# Variable time normalisation of progress curves

Acid-catalysed hydrolysis of methyl acetate,

$$\mathrm{CH_3COOCH_3 + H_2O \rightarrow CH_3COOH + CH_3OH},$$

is treated here as a model reaction with a power-law rate. Replacing clock time by a suitable integral over concentrations turns its curved progress plot into a straight line, and comparing runs on such an axis identifies the reaction orders.

## Conventions and premises

- $a$, $b$ and $c$ are the concentrations of ester, water and acid catalyst. $P$ is the concentration of acetic acid formed since $t=0$, so $P(0)=0$.
- The volume is constant, and the reaction above is the sole one that changes $a$ and $b$. Hence $a=a_0-P$ and $b=b_0-P$, with $b_0>a_0>0$.
- The acid concentration $c>0$ stays constant within a run and equals the loading.
- The reverse reaction is left out, and the rate law is

$$\frac{dP}{dt}=k\,w,\qquad w=a^{\alpha}b^{\beta}c^{\gamma},\qquad k>0 .$$

- All runs share the same $k$, $\alpha$, $\beta$ and $\gamma$.

A prime on an exponent marks a trial value. Three normalised clocks are used:

$$T=\int_0^t w\,dt_1,\qquad \tau_{\beta'}=\int_0^t b^{\beta'}dt_1,\qquad \sigma_{\gamma'}=\int_0^t c^{\gamma'}dt_1=c^{\gamma'}t .$$

The units of a clock depend on its exponents, so two runs are compared at the same trial exponent. Two runs *overlay* when their graphs of $P$ against the chosen clock coincide at the levels $0\le P<a_0$.

## The result

1. $P=kT$: the progress curve is a straight line through the origin with slope $k$.
2. Two runs that differ only in $b_0$ overlay against $\tau_{\beta'}$ if and only if $\beta'=\beta$.
3. Two runs that differ only in $c$ overlay against $\sigma_{\gamma'}$ if and only if $\gamma'=\gamma$.
4. If $w=w_0e^{-\lambda t}$ with $\lambda>0$, the trapezoid rule with equal steps $h$ overestimates $T$ by the relative amount $\varepsilon=(\lambda h)^2/12$, to leading order in $\lambda h$.

## Derivation 1: change the clock in the differential equation

**Straight line.** While $a$, $b$ and $c$ are positive, $w>0$. The definition of $T$ gives $dT/dt=w$, so $T$ increases strictly and can replace $t$ as the independent variable. By the chain rule,

$$\frac{dP}{dT}=\frac{dP/dt}{dT/dt}=\frac{k\,w}{w}=k .$$

Since $P=0$ at $T=0$, integration gives $P=kT$.

**Order in water.** The clock $\tau_{\beta'}$ runs at the rate $b^{\beta'}$. Therefore

$$\frac{dP}{d\tau_{\beta'}}=k\,c^{\gamma}(a_0-P)^{\alpha}(b_0-P)^{\beta-\beta'} .$$

For $\beta'=\beta$ the last factor equals 1 and $b_0$ disappears. Both runs then obey the same differential equation with the same initial value $P=0$. Its right-hand side is a smooth function of $P$ for $P<a_0$, so the Picard–Lindelöf theorem gives one solution, and the runs overlay.

For $\beta'\ne\beta$, compare the initial slopes of two runs with water concentrations $b_{0,1}\ne b_{0,2}$:

$$\frac{(dP/d\tau_{\beta'})_{2}}{(dP/d\tau_{\beta'})_{1}}\bigg|_{P=0}=\left(\frac{b_{0,2}}{b_{0,1}}\right)^{\beta-\beta'}\ne 1 .$$

Two curves that leave the origin with different slopes do not coincide.

**Order in acid.** The same step with $d\sigma_{\gamma'}/dt=c^{\gamma'}$ gives

$$\frac{dP}{d\sigma_{\gamma'}}=k\,c^{\gamma-\gamma'}(a_0-P)^{\alpha}(b_0-P)^{\beta} .$$

For $\gamma'=\gamma$ the loading drops out, and uniqueness again makes the runs overlay. For $\gamma'\ne\gamma$ the initial slopes at two different loadings differ, so the runs do not.

**Trapezoid rule.** Let $w=w_0q^{\,j}$ at the sampling times $t_j=jh$, with $q=e^{-\lambda h}$. Over $n$ steps the trapezoid sum is

$$T_{\mathrm{tr}}=h w_0\left[\sum_{j=0}^{n}q^{\,j}-\frac{1+q^{n}}{2}\right]
=\frac{h w_0}{2}\,\frac{1+q}{1-q}\,(1-q^{n}),$$

by the geometric series. The integral itself is $T=w_0(1-q^n)/\lambda$. The factor $1-q^n$ cancels in the ratio:

$$1+\varepsilon=\frac{T_{\mathrm{tr}}}{T}=\frac{\lambda h}{2}\coth\frac{\lambda h}{2} .$$

With $x\coth x=1+x^2/3+O(x^4)$ and $x=\lambda h/2$, this becomes $\varepsilon=(\lambda h)^2/12+O((\lambda h)^4)$.

## Derivation 2: add up the time spent at each product level

**Straight line.** Because the rate is positive, $P$ increases strictly, and each level $p$ is passed once. The time spent between $p$ and $p+dp$ is

$$dt=\frac{dp}{k\,w(p)} ,$$

where $w(p)$ is the value of $w$ when the level is $p$. A clock that runs at the rate $\varphi$ therefore reads, on arrival at $P$,

$$\int_0^t\varphi\,dt_1=\int_0^P\frac{\varphi(p)}{k\,w(p)}\,dp .$$

Setting $\varphi=w$ leaves the integrand $1/k$. Hence $T=P/k$.

**Order in water.** Setting $\varphi=b^{\beta'}$ gives the reading on arrival at $P$:

$$\tau_{\beta'}(P)=\frac{1}{k\,c^{\gamma}}\int_0^P\frac{(b_0-p)^{\beta'-\beta}}{(a_0-p)^{\alpha}}\,dp .$$

For $\beta'=\beta$ the reading does not contain $b_0$, so both runs reach each level at the same reading and overlay. For $\beta'>\beta$ the integrand grows with $b_0$ at every $p$, so the run with more water arrives at a larger reading. For $\beta'<\beta$ it arrives at a smaller one. The runs then disagree at every level $P>0$, and the direction of the disagreement shows which way to correct the trial exponent.

**Order in acid.** Setting $\varphi=c^{\gamma'}$ gives

$$\sigma_{\gamma'}(P)=c^{\gamma'-\gamma}\int_0^P\frac{dp}{k\,(a_0-p)^{\alpha}(b_0-p)^{\beta}} .$$

The integral is common to both loadings. The readings agree if and only if $\gamma'=\gamma$. For $\gamma'=0$ the reading is the arrival time itself, so the times $t_1$ and $t_2$ at which loadings $c_1$ and $c_2$ reach the same level satisfy

$$\frac{t_1}{t_2}=\left(\frac{c_2}{c_1}\right)^{\gamma},\qquad \gamma=\frac{\ln(t_1/t_2)}{\ln(c_2/c_1)} .$$

**Trapezoid rule.** Here the error is found inside one step, without summing a series. Let $u$ run from 0 to $h$ within the step. Two integrations by parts give, for any twice continuously differentiable $w$,

$$\frac12\int_0^h u(h-u)\,w''(u)\,du=\frac{h}{2}\,[w(0)+w(h)]-\int_0^h w\,du .$$

The right-hand side is the trapezoid value minus the integral. For exponential decay $w''=\lambda^2w>0$, so the error is an overestimate.

Within step $j$, $w$ lies between $w_{j+1}=e^{-\lambda h}w_j$ and $w_j$. Since $\int_0^h u(h-u)\,du=h^3/6$, the error $e_j$ and the integral $I_j$ of that step obey

$$\frac{\lambda^2h^3}{12}w_{j+1}\le e_j\le\frac{\lambda^2h^3}{12}w_j,\qquad h\,w_{j+1}\le I_j\le h\,w_j .$$

Dividing the bounds gives

$$\frac{(\lambda h)^2}{12}e^{-\lambda h}\le\frac{e_j}{I_j}\le\frac{(\lambda h)^2}{12}e^{\lambda h} .$$

The same bounds hold for $\varepsilon=\sum e_j/\sum I_j$, because this is an average of the ratios $e_j/I_j$ with positive weights $I_j$. Both exponentials tend to 1 as $\lambda h\to0$, which leaves $\varepsilon=(\lambda h)^2/12$ to leading order.

## Why two acid loadings are needed

Suppose $T'$ is built with the right $\alpha$ and $\beta$ but a trial exponent $\gamma'$. Since $c$ is constant within the run, $T'=c^{\gamma'-\gamma}T$, and

$$P=k\,c^{\gamma-\gamma'}\,T' .$$

The plot is straight for every $\gamma'$, so the straightness of one run carries no information about the order in acid. The slopes at two different loadings agree if and only if $\gamma'=\gamma$.

## Worked model

Assume $\alpha=\beta=\gamma=1$ and an assumed rate constant $k=$ 10⁻⁸ m⁶ mol⁻² s⁻¹. Every run starts with $a_0=$ 500 mol m⁻³ of ester.

| Run | $b_0$ / mol m⁻³ | $c$ / mol m⁻³ |
|---|---|---|
| I | 1000 | 50 |
| II | 1000 | 100 |
| III | 2000 | 50 |

Splitting $1/[(a_0-p)(b_0-p)]$ into partial fractions and integrating gives the time to reach level $P$:

$$t=\frac{1}{k c\,(b_0-a_0)}\ln\frac{a_0(b_0-P)}{b_0(a_0-P)} .$$

Solved for $P$, this is the progress curve

$$P=\frac{a_0b_0(E-1)}{b_0E-a_0},\qquad E=e^{(b_0-a_0)kct} .$$

**Acid loading, runs I and II.** The level $P=$ 250 mol m⁻³ is reached after 1620 s in run I and 811 s in run II. The product $ct$ is 8.11 × 10⁴ mol s m⁻³ in run I and 8.11 × 10⁴ mol s m⁻³ in run II. The logarithmic formula returns $\gamma=$ 1.00.

**Water content, runs I and III.** At the same level the clocks with $\beta'=0$, 1 and 2 follow from the arrival integral:

$$\tau_0=t,\qquad \tau_1=\frac{1}{kc}\ln\frac{a_0}{a_0-P},\qquad \tau_2=\frac{1}{kc}\left[P+(b_0-a_0)\ln\frac{a_0}{a_0-P}\right].$$

| Clock | Run I | Run III | Ratio III/I |
|---|---|---|---|
| $\tau_0$ / s | 1620 | 746 | 0.460 |
| $\tau_1$ / mol s m⁻³ | 1.39 × 10⁶ | 1.39 × 10⁶ | 1.00 |
| $\tau_2$ / mol² s m⁻⁶ | 1.19 × 10⁹ | 2.58 × 10⁹ | 2.16 |

The ratio is below 1 for the trial order that is too small and above 1 for the one that is too large. At $\beta'=1$ the two readings agree.

The plot below shows the ratio of the readings $\tau_{\beta'}$ in runs III and I against the trial order $\beta'$ at three product levels, with $\alpha=\beta=1$, $a_0=$ 500 mol m⁻³ and $b_0=$ 2000 and 1000 mol m⁻³, respectively. All three curves pass through 1 at $\beta'=1$, where the runs overlay. Away from this order the ratio also depends on the level, and at the ends of the plotted range it lies farther from 1 at higher $P$.

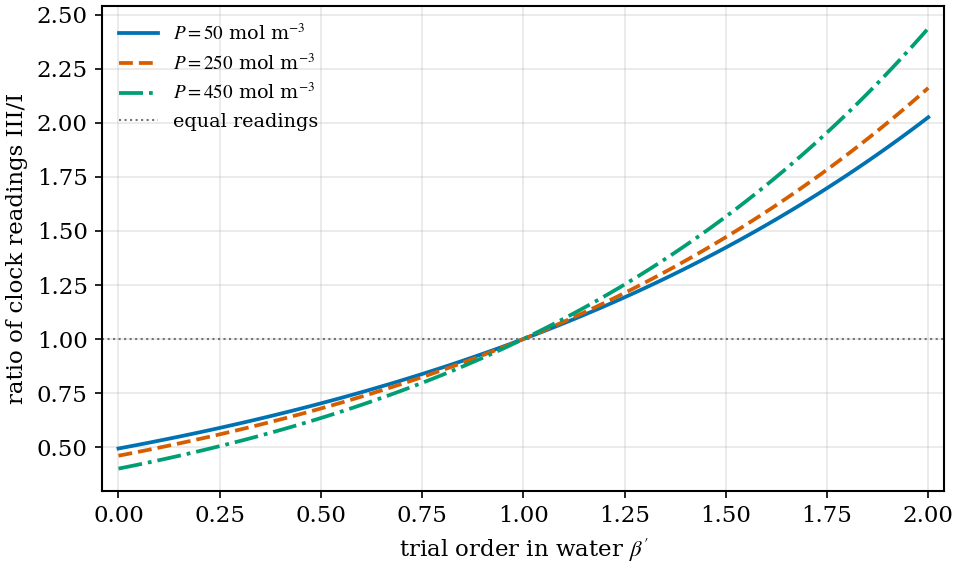

**Full normalisation.** In run I, $T$ at this level is 2.50 × 10¹⁰ mol³ s m⁻⁹. Dividing $P$ by it returns $k=$ 1.00 × 10⁻⁸ m⁶ mol⁻² s⁻¹.

**Sampling step.** To obtain a purely exponential integrand, replace the premise $b=b_0-P$ by a constant water concentration $b=b_0$ for this calculation. With $\alpha=1$,

$$a=a_0e^{-\lambda t},\qquad \lambda=k\,b_0^{\beta}c^{\gamma},$$

and $w$ decays at the same rate $\lambda$. The concentrations of run I and a step of 600 s give $\lambda h=$ 0.300. The formula $(\lambda h)^2/12$ predicts an overestimate of 0.750 %, and the $\coth$ expression gives 0.749 %.

Since $T_{\mathrm{tr}}=(1+\varepsilon)T$ at every sampling time, $P$ against $T_{\mathrm{tr}}$ is still a straight line through the origin, but its slope is $k/(1+\varepsilon)$. For run I this is 9.926 × 10⁻⁹ m⁶ mol⁻² s⁻¹. The sampling error thus lowers the rate constant without bending the plot.

At the acid loading of run II and the same step, $\lambda h$ is 0.600 and the overestimate is 2.98 %. The two loadings then give different slopes although the exponents are right. Shortening the step in run II to 300 s restores the value of $\lambda h$ in run I. The slopes then agree, but both still lie below $k$ by the factor $1/(1+\varepsilon)$.

## What each route assumes

**Both routes** use the power-law rate with the same $k$ and orders in all runs, and $P(0)=0$. For the overlays they also use the stoichiometric relations and a constant $c$ within each run. For the trapezoid result they take the sampled values of $w$ as free of error.

**Derivation 1** assumes in addition:

- $w$ is continuous and positive, so that the new clock can replace $t$. The straight line needs neither the stoichiometric relations nor a constant $c$.
- The transformed rate is smooth in $P$ below $P=a_0$, which is sufficient for the uniqueness theorem.
- For the failure of a wrong exponent, the initial slopes suffice, so that part uses the starting concentrations alone.
- For the $\coth$ expression, the steps are equal and the decay is exponential.

**Derivation 2** assumes in addition:

- $P$ increases strictly, so that each level has one arrival time.
- The arrival integrals are finite, which holds for every level below $a_0$ because $a$ and $b$ are then positive.
- For the failure of a wrong exponent at every level, $b=b_0-p$ holds throughout the run, so that the run with more water has the larger $b$ at each level.
- For the error identity, $w$ has a continuous second derivative. For the sign of the error, $w''>0$ suffices without an exponential form, while the value $(\lambda h)^2/12$ uses $w''=\lambda^2w$.